The well-mixed assumption in immersion leaching

Where the assumption enters

A topcoat-free resist with a fluorinated surface additive holds an extractable amount N₀ per area of one species, such as a photoacid generator. At time t = 0 it meets clean water filling 0 < z < H. The surface reservoir releases the species with rate constant k₁ and recaptures it with return velocity k₂. Both are constant and include the effect of the additive. We assume that the bulk of the film does not refill the reservoir, that the water is not exchanged, and that the boundary at z = H is impermeable.

Let M(t) be the leached amount per area and c(z,t) the concentration in the water. Release minus recapture gives

dM/dt = k₁(N₀ − M) − k₂ c(0,t).   (1)

Recapture depends on the concentration at the resist surface. The well-mixed assumption replaces this value by the average over the layer, c(0,t) = M/H. Equation (1) then becomes dM/dt = k₁N₀ − bM, whose solution with M(0) = 0 is

M_mix = (k₁N₀/b)[1 − exp(−bt)],   b = k₁ + k₂/H.   (2)

The initial rate k₁N₀ is independent of H.

Dropping the assumption

Now let the water be still, so that the species spreads by diffusion with a constant coefficient D:

∂c/∂t = D ∂²c/∂z²,   with ∂c/∂z = 0 at z = H.

Write C(z,s) and m(s) for the Laplace transforms of c and M, and set q = √(s/D). For initially clean water the solution is C = A cosh[q(H − z)]. Its integral over the layer is m = A sinh(qH)/q, so the surface value is

C(0,s) = m q coth(qH).   (3)

Inserting this in the transform of (1) gives

m = k₁N₀ / {s[s + k₁ + k₂ q coth(qH)]}.   (4)

The well-mixed assumption thus amounts to replacing q coth(qH) by 1/H. Two results survive without it. As s → 0, sm tends to k₁N₀/b, so the final amount is unchanged. As s → ∞, s²m tends to k₁N₀, so the initial rate is unchanged too. The correction lies in between.

First correction for long contact

For |qH| < π,

q coth(qH) = 1/H + sH/(3D) + …

Keeping these two terms requires changes that are slow compared with the mixing time τ = H²/(π²D), that is, t ≫ τ and bτ ≪ 1. Since multiplication by s is a time derivative, (3) becomes

c(0,t) ≈ M/H + [H/(3D)] dM/dt.

The surface concentration exceeds the average by the amount needed to drive the leaching flux into the water. Equation (1) turns into (1 + ε) dM/dt = k₁N₀ − bM, and

M ≈ (k₁N₀/b){1 − exp[−bt/(1 + ε)]},   ε = k₂H/(3D).   (5)

This is (2) with both k₁ and k₂ divided by 1 + ε. Reading such data with (2) therefore yields an apparent initial rate k₁N₀/(1 + ε), which depends on H although the true initial rate does not.

First correction for short contact

For t ≪ H²/D we set coth(qH) = 1. With a = k₂/√D, expanding (4) at large s gives

m = k₁N₀[s⁻² − a s^(−5/2) + (a² − k₁)s⁻³ + …].

Inverting term by term, for a²t ≪ 1 and k₁t ≪ 1,

M = k₁N₀t[1 − (4/3)a√(t/π) + (a² − k₁)t/2 + …].

Dividing by M_mix = k₁N₀t(1 − bt/2 + …) leaves

M/M_mix ≈ 1 − (4/3)k₂√[t/(πD)] + (k₂²/D + k₂/H)t/2.   (6)

The leading correction grows as √t and contains no H: the leached material occupies a depth of order √(Dt) instead of the whole layer.

Size of the correction

For the model resist, assume k₁ = 0.1 s⁻¹, k₂ = 5 µm/s, D = 10⁻⁹ m²/s and H = 100 µm. All values below belong to this model. They give b = 0.150 s⁻¹, τ = 1.01 s, bτ = 0.152 and ε = 0.167.

To check both approximations we invert (4) by residues. Define κ = k₁H²/D and β = k₂H/D. Besides s = 0, the poles lie at s = −Dxₙ²/H², where xₙ are the positive roots of x² = κ + βx cot x. Then

M/N₀ = κ/(κ + β) − Σₙ κ exp(−xₙ²Dt/H²)/(xₙ²Wₙ),   (7)

with Wₙ = 1 + β(xₙ/sin²xₙ − cot xₙ)/(2xₙ). Summing the first five roots gives these leached fractions M/N₀:

t = 1 s: well mixed 0.0929; corrected by (6) 0.0853; series (7) 0.0852
t = 10 s: well mixed 0.518; corrected by (5) 0.482; series (7) 0.482
t = 20 s: well mixed 0.633; corrected by (5) 0.616; series (7) 0.615

The series lies below the well-mixed amount by 8.2%, 6.9% and 3.0%, respectively. At each time the first correction reproduces this deficit to within a tenth of its value. By (5), a release constant extracted from long-contact data with the well-mixed formula is about 14% too low.

The contact time t decides which correction applies, as the plot of the deficit 1 − M/M_mix shows for the model resist with H = 100 µm and the other parameters as above. The short-contact form (6) follows the series (7) up to about the mixing time τ = 1.01 s, and the deficit peaks at a few τ. The long-contact form (5) overestimates the deficit at early times but joins the series for t ≫ τ, where (6) fails.

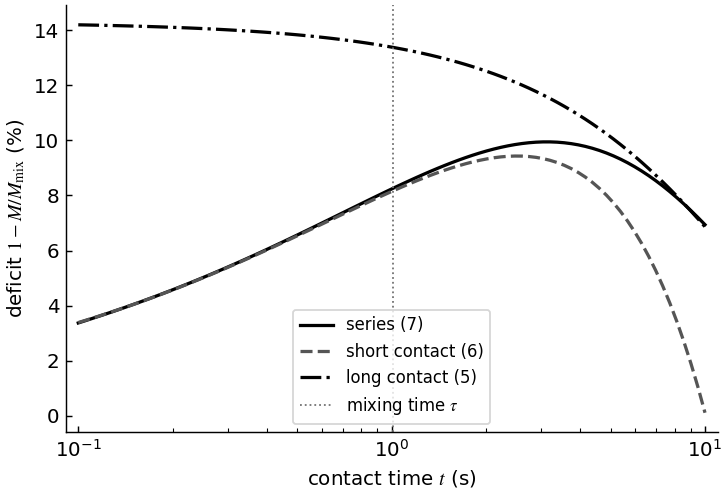

Suppose that more additive acts as a barrier that reduces k₁ and k₂ by the same factor. The final leached fraction k₁/b stays at 0.667, while ε and the √t term in (6) shrink by that factor. Such a barrier lowers both the initial rate k₁N₀ and the relative error ε/(1 + ε) of the release constant extracted from long-contact data with (2).